Dirac brackets in Coulomb gauge and the transverse delta function

In Coulomb gauge the vector potential obeys ∇·A = 0. The canonical rule [A_i(x), Π_j(y)] = iħ δ_ij δ(x − y) for A and its momentum Π contradicts this condition: the divergence with respect to x annihilates the left side but not the right. This page derives the commutator that respects the constraints and applies its kernel to the Fermi contact field in hydrogen.

1. Premises and conventions

We use SI units. Indices i, j, l label Cartesian components and are summed when repeated. All brackets are taken at equal times. We write r = x − y for a separation, r for its length too where a scalar is meant, n for its direction, and ∗ for spatial convolution.

Matter consists of nonrelativistic particles with masses m_a, charges q_a and positions R_a. Each charge has a smooth, localised profile f of unit integral, so that

ρ(x) = Σ_a q_a f(x − R_a),   J(x) = Σ_a q_a (dR_a/dt) f(x − R_a).

These obey ∂_tρ + ∇·J = 0. With E = −∇φ − ∂_tA and B = ∇×A, the Lagrangian is

L = Σ_a (m_a/2)(dR_a/dt)² + ∫d³x [ε₀E²/2 − B²/(2μ₀) − ρφ + J·A].   (1)

Space is unbounded. The potentials vanish at infinity, and the fields fall off fast enough for surface terms at infinity to vanish and for the convolutions below to converge. A harmonic function that vanishes at infinity is zero, so K = −∇² has a unique inverse, convolution with

G(r) = 1/(4πr),   −∇²G = δ(r).   (2)

We quantise by Dirac's rule: the commutator is iħ times the Dirac bracket.

2. Momenta and Hamiltonian

Differentiating L with respect to the velocities gives the momenta conjugate to φ, A and R_a:

Π₀ = 0,   Π = ε₀(∂_tA + ∇φ) = −ε₀E,   p_a = m_a dR_a/dt + q_a Ā_a,

where Ā_a = ∫d³x f(x − R_a) A(x). The nonzero fundamental Poisson brackets are

{φ(x), Π₀(y)} = δ(r),   {A_i(x), Π_j(y)} = δ_ij δ(r),   {R_ai, p_bj} = δ_ab δ_ij.   (3)

Since L lacks ∂_tφ, the relation Π₀ = 0 is a primary constraint, which enters the Hamiltonian with a multiplier u(x). In the Legendre transform we insert ∂_tA = Π/ε₀ − ∇φ and integrate −Π·∇φ by parts:

H = Σ_a (p_a − q_a Ā_a)²/(2m_a) + ∫d³x [Π²/(2ε₀) + B²/(2μ₀) + φ(∇·Π + ρ) + uΠ₀].   (4)

With (3), the field equations are

∂_tφ = u,   ∂_tΠ₀ = −(∇·Π + ρ),
∂_tA = Π/ε₀ − ∇φ,   ∂_tΠ = J − ∇×B/μ₀.   (5)

3. The four constraints

Each constraint must persist in time. By (5), keeping Π₀ = 0 requires ∇·Π + ρ = 0, which is Gauss's law. Its time derivative is ∇·J + ∂_tρ = 0, so it produces no further condition.

These two constraints have vanishing brackets with each other: they are first class, and u remains undetermined. This reflects the gauge freedom A → A + ∇Λ, φ → φ − ∂_tΛ, which changes L by the total time derivative of ∫d³x ρΛ.

We fix the gauge by ∇·A = 0. The choice Λ = G∗(∇·A) reaches this condition, and by the uniqueness of the inverse of K no freedom remains among functions Λ that vanish at infinity. The gauge condition must also persist. From (5),

ε₀ ∂_t(∇·A) = (∇·Π + ρ) − (ε₀∇²φ + ρ).

Given Gauss's law, this requires ε₀∇²φ + ρ = 0. The full set is therefore

χ₁ = Π₀,   χ₂ = ∇·Π + ρ,   χ₃ = ∇·A,   χ₄ = ε₀∇²φ + ρ.   (6)

Preserving χ₄ gives ε₀∇²u = ∇·J. This fixes u = −G∗(∇·J)/ε₀ and ends the chain.

4. The constraint matrix

Define C_αβ(x, y) = {χ_α(x), χ_β(y)}. The density ρ depends on the particle positions, and no constraint contains p_a, so ρ contributes nothing to C. Two pairs of constraints contain conjugate variables:

{χ₃(x), χ₂(y)} = (∂/∂x_i)(∂/∂y_i) δ(r) = −∇²δ(r),
{χ₄(x), χ₁(y)} = ε₀∇²δ(r).

In operator form, using antisymmetry, the nonzero entries are

C₁₄ = ε₀K,   C₄₁ = −ε₀K,   C₂₃ = −K,   C₃₂ = K.   (7)

At wave vector k, K becomes k² and det C = ε₀²k⁸, which is nonzero for k ≠ 0. Because K is invertible under our boundary conditions, C is invertible: the set (6) is second class. Inverting each 2 × 2 block gives the nonzero kernels

(C⁻¹)₁₄ = −G/ε₀,   (C⁻¹)₄₁ = G/ε₀,   (C⁻¹)₂₃ = G,   (C⁻¹)₃₂ = −G.   (8)

5. The Dirac bracket

For phase-space functionals U and V, with α and β summed, define

{U, V}_D = {U, V} − ∫d³z d³w {U, χ_α(z)} (C⁻¹)_αβ(z, w) {χ_β(w), V}.   (9)

If V is a constraint, the second term contains C⁻¹C and cancels the first. The constraints may therefore be set to zero inside Dirac brackets. If V = H, the second term vanishes on the constraint surface because every χ_β is preserved, so the equations of motion are unchanged.

Now take U = A_i(x) and V = Π_j(y). Each has a nonzero Poisson bracket with a single constraint:

{A_i(x), χ₂(z)} = (∂/∂z_i) δ(x − z),
{χ₃(w), Π_j(y)} = (∂/∂w_j) δ(w − y).

These select (C⁻¹)₂₃ = G(z − w). Integrating by parts in z and in w gives two minus signs, which cancel, so

{A_i(x), Π_j(y)}_D = δ_ij δ(r) − (∂/∂x_i)(∂/∂y_j) G(x − y).

On a function of r, ∂/∂y_j = −∂/∂r_j. With ∂_i = ∂/∂r_i we obtain

{A_i(x), Π_j(y)}_D = δ_ij δ(r) + ∂_i∂_j G(r) ≡ δᵀ_ij(r).   (10)

This defines the transverse delta function. Since G has the Fourier transform 1/k²,

δᵀ_ij(r) = ∫d³k/(2π)³ (δ_ij − k_i k_j/k²) exp(ik·r).   (11)

The matrix in parentheses annihilates k, equals its own square and has trace 2. Convolution with δᵀ thus projects a vector field onto its divergence-free part, with two polarisations for each k.

The brackets {A_i, A_j}_D and {Π_i, Π_j}_D vanish because (C⁻¹)₂₂ = (C⁻¹)₃₃ = 0. The positions R_a have zero Poisson brackets with all constraints. The momenta p_a have nonzero ones with χ₂ and χ₄, but C⁻¹ has no entry within that pair. Hence the brackets among R_a, p_a and A keep their Poisson values.

6. Quantisation

Define Πᵀ = δᵀ∗Π. The constraints χ₄ and χ₂, together with (10), give

φ = G∗ρ/ε₀,   Π = Πᵀ + ε₀∇φ.

As δᵀ is divergence-free, Πᵀ has zero Poisson bracket with every constraint. Its Dirac brackets therefore equal its Poisson brackets: δᵀ with A, and zero with R_a and p_a. In (4) the cross term ∫d³x Πᵀ·∇φ vanishes by parts, leaving

H = Σ_a (p_a − q_a Ā_a)²/(2m_a) + ∫d³x [(Πᵀ)²/(2ε₀) + B²/(2μ₀) + ρ(G∗ρ)/(2ε₀)].   (12)

The last term is the Coulomb energy. The brackets among A, Πᵀ, R_a and p_a contain no dynamical variables, so Dirac's rule applies to them without an ordering ambiguity. The difference Π − Πᵀ depends on the particle positions and commutes with A. Consequently

[A_i(x), Π_j(y)] = iħ δᵀ_ij(x − y),   (13)

or equivalently [A_i(x), E_j(y)] = −(iħ/ε₀) δᵀ_ij(x − y). Both sides now have zero divergence in x.

7. The kernel in real space

Away from the origin, differentiation gives

∂_jG = −n_j/(4πr²),   ∂_i∂_jG = (3n_i n_j − δ_ij)/(4πr³).

The first expression is integrable at the origin. The second is not absolutely integrable there, so we evaluate it as a distribution. Let g be continuous with a bounded gradient, both decaying rapidly. By definition, ∂_i∂_jG acting on g is −∫d³r (∂_jG)(∂_i g).

Remove a ball of radius η, integrate by parts and let η → 0. On the small sphere the outward normal of the remaining region is −n, so

−∫(r > η) d³r (∂_jG)(∂_i g) = ∫(r > η) d³r g ∂_i∂_jG − (1/4π) ∮dΩ n_i n_j g(ηn).

The angular mean of n_i n_j is δ_ij/3, since it is isotropic and has unit trace. The surface term therefore tends to −δ_ij g(0)/3. The same mean shows that 3n_i n_j − δ_ij averages to zero on each sphere. Near the origin we may thus replace g by g − g(0), which is of order r, and the volume integral converges.

Adding the surface term to δ_ij δ(r) in (10) gives

δᵀ_ij(r) = (2/3) δ_ij δ(r) + (3n_i n_j − δ_ij)/(4πr³).   (14)

The second term is to be integrated outside a sphere centred on the origin whose radius tends to zero. The coefficient 2/3 belongs to this prescription. The trace of (14) is 2δ(r), in agreement with (11).

8. Illustration: the contact field in hydrogen 1s

Add to (12) the coupling −∫d³x M·B to a prescribed static magnetisation M. It is gauge invariant and contains neither φ nor Π, so the constraints are unchanged. With (13), the Heisenberg equation is

∂_tΠᵀ = δᵀ∗J − ∇×(B/μ₀ − M).

This is linear in the sources, and the static field due to M obeys ∇×(B − μ₀M) = 0. Thus B − μ₀M has no transverse part. Since B is itself transverse, B = μ₀ δᵀ∗M. For a point moment μ at the origin, M = μ δ(r), and (14) gives

B(r) = (2μ₀/3) μ δ(r) + μ₀[3n(n·μ) − μ]/(4πr³).   (15)

The first term is the Fermi contact field.

Our model of hydrogen has a fixed point proton with an assumed moment μ_p = 2.8 μ_N, where μ_N is the nuclear magneton. The electron is a nonrelativistic point charge with an assumed g factor g_e = 2. In the proton's Coulomb potential its 1s density is

|ψ(r)|² = exp(−2r/a₀)/(πa₀³),

with Bohr radius a₀ = 0.0529 nm. This density is continuous with a bounded gradient, so it qualifies as a function g in section 7. It is spherical, so the second term of (15) averages to zero. The mean field points along μ and has the magnitude

B_c = (2μ₀/3) μ_p |ψ(0)|² = 2μ₀μ_p/(3πa₀³).   (16)

With |ψ(0)|² = 2.15 × 10³⁰ m⁻³, the model gives B_c = 25.4 mT.

The contact field (16) is compared below with the mean field from the Fourier form (11), cut off at a wave number k_max, both for μ_p = 2.8 μ_N. In the Fourier form the projector, whose angular mean is (2/3) δ_ij, is weighted with the transform (1 + k²a₀²/4)⁻² of the 1s density. The truncated field rises most steeply on the logarithmic axis where k_max is a few times 1/a₀ and then approaches B_c from below, so the two forms of the kernel agree once the cutoff is removed.

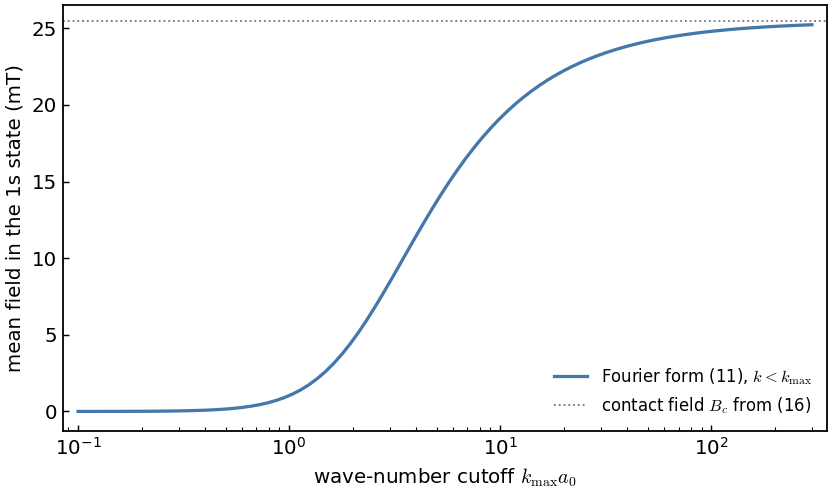

The electron spin S couples to this field through g_e μ_B S·B/ħ, where μ_B is the Bohr magneton. For proton spin I of quantum number 1/2 we set μ = 2μ_p I/ħ. To first order, the coupling in the 1s level is then 2g_e μ_B B_c S·I/ħ². The operator S·I/ħ² has the eigenvalue 1/4 in the triplet and −3/4 in the singlet, so the triplet lies higher by

ΔE = 2g_e μ_B B_c.   (17)

The hyperfine splitting of the model is ΔE = 5.89 × 10⁻⁶ eV, or ΔE/h = 1.42 GHz.